NOTES: the non-equilibrium factor and the balance between dissociation and recombination, HO₂ ⇌ H + O₂

1. Premises and conventions

I treat HO₂ at temperature T, dilute in a bath gas, with H + O₂ as its one dissociation channel. Its internal energy is divided into N grains of width δ, labelled i. The concentration of HO₂ in grain i is n_i(t). All sums run over all grains. I use these premises.

(a) The Boltzmann fractions f_i are positive and Σ_i f_i = 1.

(b) Collisions with the bath move a molecule from grain j to grain i with rate W_ij. The bath is thermal, so detailed balance holds:
    W_ij f_j = W_ji f_i.
Any grain can be reached from any other by a chain of such collisions.

(c) A molecule in grain i dissociates with rate k_i ≥ 0, and at least one k_i is positive. The k_i are not all equal unless I say so.

(d) H and O₂ are thermal, and their capture into grain i supplies a source s_i.

The master equation is then

    dn_i/dt = Σ_j (W_ij n_j − W_ji n_i) − k_i n_i + s_i,

or dn/dt = −L n + s, where

    (L n)_i = Σ_j (W_ji n_i − W_ij n_j) + k_i n_i.

Dissociated molecules leave the description. They can come back through s alone.

For densities in energy I write c(E) = c_i/δ and f(E) = f_i/δ inside grain i. Then ∫ c²/f dE = Σ_i c_i²/f_i, so each sum below can be read as an integral over E.

2. The slow mode

I define the inner product

    ⟨a, b⟩ = Σ_i a_i b_i / f_i.

With a_i = f_i x_i, b_i = f_i y_i and G_ij = W_ij f_j, premise (b) says G_ij = G_ji. Therefore

    ⟨a, L b⟩ = Σ_i x_i [Σ_j G_ij (y_i − y_j) + k_i f_i y_i]
             = ½ Σ_ij G_ij (x_i − x_j)(y_i − y_j) + Σ_i k_i f_i x_i y_i.

The second line follows by exchanging the labels i and j in the collision term and averaging the two forms. It is symmetric in x and y, so L has real eigenvalues and a complete set of eigenvectors v_m, orthogonal in this inner product.

For a = b both terms are non-negative. If their sum vanishes, the first term makes all x_i equal, because the grains are connected. The second then makes this common value zero, because some k_i is positive. Hence every eigenvalue λ_m is positive.

The similar matrix

    H_ij = L_ij √(f_j/f_i)

is symmetric, its off-diagonal elements are zero or negative, and its grains are connected. The Perron–Frobenius theorem, applied to σ1 − H with a sufficiently large number σ, says that the lowest eigenvalue is simple and that its eigenvector can be chosen positive. Going back from H to L multiplies the components by √f_i, which keeps them positive. I call this lowest mode c and normalise it:

    L c = k_uni c,   c_i > 0,   Σ_i c_i = 1.

This is the distribution of steady shape: without a source, a sample that starts as c keeps its shape and decays as exp(−k_uni t). I use k_diss as another name for k_uni.

Summing L c = k_uni c over i removes the collision terms, since collisions conserve the number of molecules. What remains is

    k_uni = Σ_i k_i c_i.

If collisions kept the distribution at f, the rate constant would be

    k_diss,∞ = Σ_i k_i f_i.

The collision terms also cancel when L acts on f, by detailed balance:

    (L f)_i = k_i f_i.   (A)

So ⟨f, L f⟩ = k_diss,∞, while ⟨f, f⟩ = Σ_i f_i = 1. The lowest eigenvalue cannot exceed this Rayleigh quotient, which gives k_diss ≤ k_diss,∞. The ratio k_diss/k_diss,∞ is the falloff factor of dissociation.

3. What the non-equilibrium factor counts

I start with one unit of HO₂ in the Boltzmann distribution, n(0) = f, and no source. Expanding in eigenvectors,

    n(t) = Σ_m a_m v_m exp(−λ_m t),   a_m = ⟨v_m, f⟩/⟨v_m, v_m⟩.

The weight 1/f cancels f in the numerator, so ⟨v_m, f⟩ = Σ_i v_m,i. The total population is therefore

    Σ_i n_i(t) = Σ_m p_m exp(−λ_m t),
    p_m = (Σ_i v_m,i)² / ⟨v_m, v_m⟩.   (B)

Each p_m is non-negative, and t = 0 gives Σ_m p_m = 1. The p_m are thus true fractions of the initial sample. For the slow mode Σ_i c_i = 1, so its fraction is

    f_ne = 1 / Σ_i (c_i²/f_i) = 1 / ∫ c(E)²/f(E) dE.   (C)

This is the fraction of an initially Boltzmann sample that decays with k_uni. The remainder, 1 − f_ne, decays with the larger eigenvalues.

The bound f_ne ≤ 1 also follows from expanding a square:

    Σ_i (c_i − f_i)²/f_i = Σ_i c_i²/f_i − 2 + 1 = 1/f_ne − 1 ≥ 0.

Equality requires c = f. By (A), f is an eigenvector of L if and only if all k_i are equal. With unequal k_i, f_ne is therefore strictly below 1.

4. The source for association

I define the equilibrium constant by

    K = [HO₂]_eq / ([H]_eq [O₂]_eq).

At full equilibrium the population of grain i is f_i K [H][O₂]. Microscopic reversibility balances capture and dissociation in each grain separately, so capture into grain i then proceeds at the rate k_i f_i K [H][O₂]. For thermal fragments the capture rate is a function of T times [H][O₂], whatever the population of HO₂ may be. The same expression thus holds away from equilibrium:

    s_i = K k_i f_i [H][O₂].

Its sum over grains is the total capture rate, which defines the high-pressure recombination constant:

    k_rec,∞ = K k_diss,∞.

Eliminating K gives the normalised form of the source,

    s_i = k_rec,∞ [H][O₂] · k_i f_i / k_diss,∞.   (D)

5. Recombination into the slow mode

Let N₁ be the amount of HO₂ in the slow mode, that is, the coefficient of c in n. Because Σ_i c_i = 1, this coefficient is itself a concentration. Projecting the master equation on c gives

    dN₁/dt = −k_diss N₁ + ⟨c, s⟩/⟨c, c⟩.

By (C), 1/⟨c, c⟩ = f_ne. By (D), the f_i in the source cancels the weight 1/f_i:

    ⟨c, s⟩ = k_rec,∞ [H][O₂] · (Σ_i k_i c_i)/k_diss,∞
           = k_rec,∞ [H][O₂] · k_diss/k_diss,∞.

I define k_rec as the rate constant that feeds the slow mode, dN₁/dt = −k_diss N₁ + k_rec [H][O₂]. Then

    k_rec/k_rec,∞ = f_ne · k_diss/k_diss,∞.   (E)

Recombination and dissociation share the same falloff factor, apart from f_ne. Relative to k_diss/k_diss,∞, the recombination ratio is lower by exactly the fraction 1 − f_ne.

6. The balance at equilibrium

Dividing (E) by k_diss and using k_rec,∞ = K k_diss,∞ gives

    k_rec/k_diss = f_ne K.

This agrees with thermodynamics. By (A), the source is s = K [H][O₂] L f, so the stationary solution of L n = s is

    n = K [H][O₂] f.

It is the Boltzmann distribution with the full equilibrium population. According to section 3, the slow mode holds the fraction f_ne of it. The slow mode therefore loses k_diss f_ne K [H][O₂] per unit time, and this equals its gain k_rec [H][O₂]. The factor f_ne appears because k_rec counts molecules in the slow mode, while K counts all HO₂.

The approach to equilibrium shows the same factor. I hold [H] and [O₂] constant and start without HO₂. The solution is

    n(t) = K [H][O₂] (f − exp(−L t) f),

since its time derivative K [H][O₂] L exp(−L t) f equals −L n + s, and n(0) = 0. Summing over grains and using (B), the total population is

    N_tot(t) = K [H][O₂] (1 − Σ_m p_m exp(−λ_m t)).

Recombination is thus the mirror image of the decay of a Boltzmann sample. Its initial slope is K Σ_i k_i f_i [H][O₂] = k_rec,∞ [H][O₂]. Once the faster exponentials have died out,

    N_tot(t) = K [H][O₂] (1 − f_ne exp(−k_diss t)),
    dN_tot/dt = f_ne K k_diss [H][O₂] exp(−k_diss t) = k_rec [H][O₂] exp(−k_diss t).

The slope contains the k_rec of (E).

A second definition removes the factor. I can describe all HO₂ by a single rate law,

    dN_tot/dt = k*_rec [H][O₂] − k_diss N_tot,

and require its stationary value to be K [H][O₂]. This forces k*_rec = K k_diss, hence

    k*_rec/k_rec,∞ = k_diss/k_diss,∞.

With the same start, this law gives K [H][O₂] (1 − exp(−k_diss t)). After the fast exponentials have died out, the master equation lies above it by K [H][O₂] (1 − f_ne) exp(−k_diss t). The two definitions are related by k_rec = f_ne k*_rec, so they differ by the fraction 1 − f_ne.

7. Illustration: a model of HO₂ at 2000 K

I take a ladder model whose parameters are all assumed. The dissociation threshold is E₀ = 2 eV and the grain width is δ = 0.1 eV. The grains have centres E_i = (i + ½)δ, with i starting at 0, and fill the range from 0 to 4 eV. The density of states is that of three classical oscillators, proportional to E², so

    f_i ∝ E_i² exp(−E_i/k_B T).

For the dissociation rates I assume

    k_i = A (1 − E₀/E_i)² for E_i > E₀, and k_i = 0 otherwise,

with A = 10¹⁴ s⁻¹. Collisions connect neighbouring grains. Each downward step has the assumed rate w = 10¹¹ s⁻¹, and detailed balance fixes the upward rate from grain i to grain i + 1 as w f_{i+1}/f_i. No step leads below the lowest grain or above the highest.

For this ladder the matrix H of section 2 has the elements

    H_{i,i+1} = H_{i+1,i} = −w √(f_{i+1}/f_i),
    H_ii = k_i + (the sum of the collision rates out of grain i).

I diagonalise it. If g is the lowest eigenvector, then c_i = √f_i g_i / Σ_j √f_j g_j, and (C) becomes f_ne = (Σ_i √f_i g_i)² / Σ_i g_i². The results are:

    k_diss,∞ = 9.12 × 10⁸ s⁻¹
    k_diss = 7.90 × 10⁶ s⁻¹
    1 − f_ne = 8.49 × 10⁻⁴
    k_diss/k_diss,∞ = 0.0086648
    k_rec/k_rec,∞ = 0.0086574

The second eigenvalue of H is more than a hundred times k_diss, so the slow mode is well separated from the others. In this model both rate constants lie below a tenth of their high-pressure values, yet their falloff factors differ by less than one percent. That difference is the fraction 1 − f_ne of a Boltzmann sample that does not decay with k_diss.

The fraction of molecules per grain is plotted against energy for the Boltzmann distribution f_i and the slow mode c_i, with T = 2000 K, δ = 0.1 eV, A = 10¹⁴ s⁻¹ and w = 10¹¹ s⁻¹ held fixed. The two nearly coincide at low energies, where most of the molecules are, and separate near the threshold E₀ = 2 eV. Above it c_i falls far below f_i, which lowers k_diss strongly but leaves f_ne close to 1.

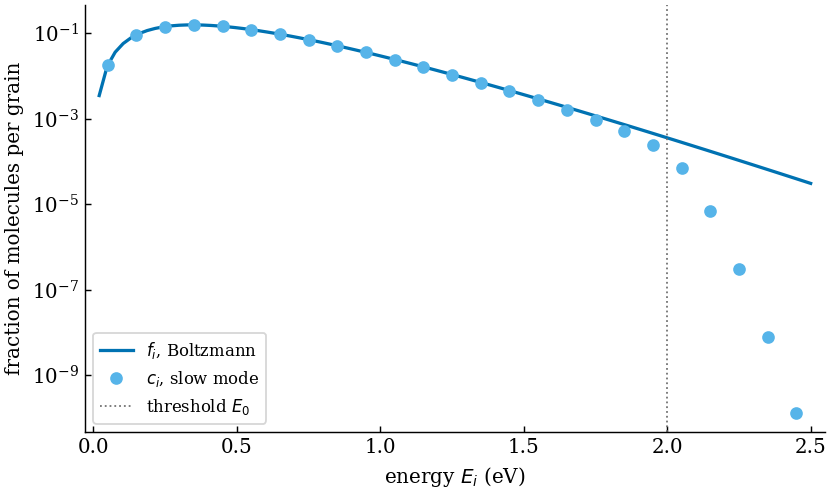

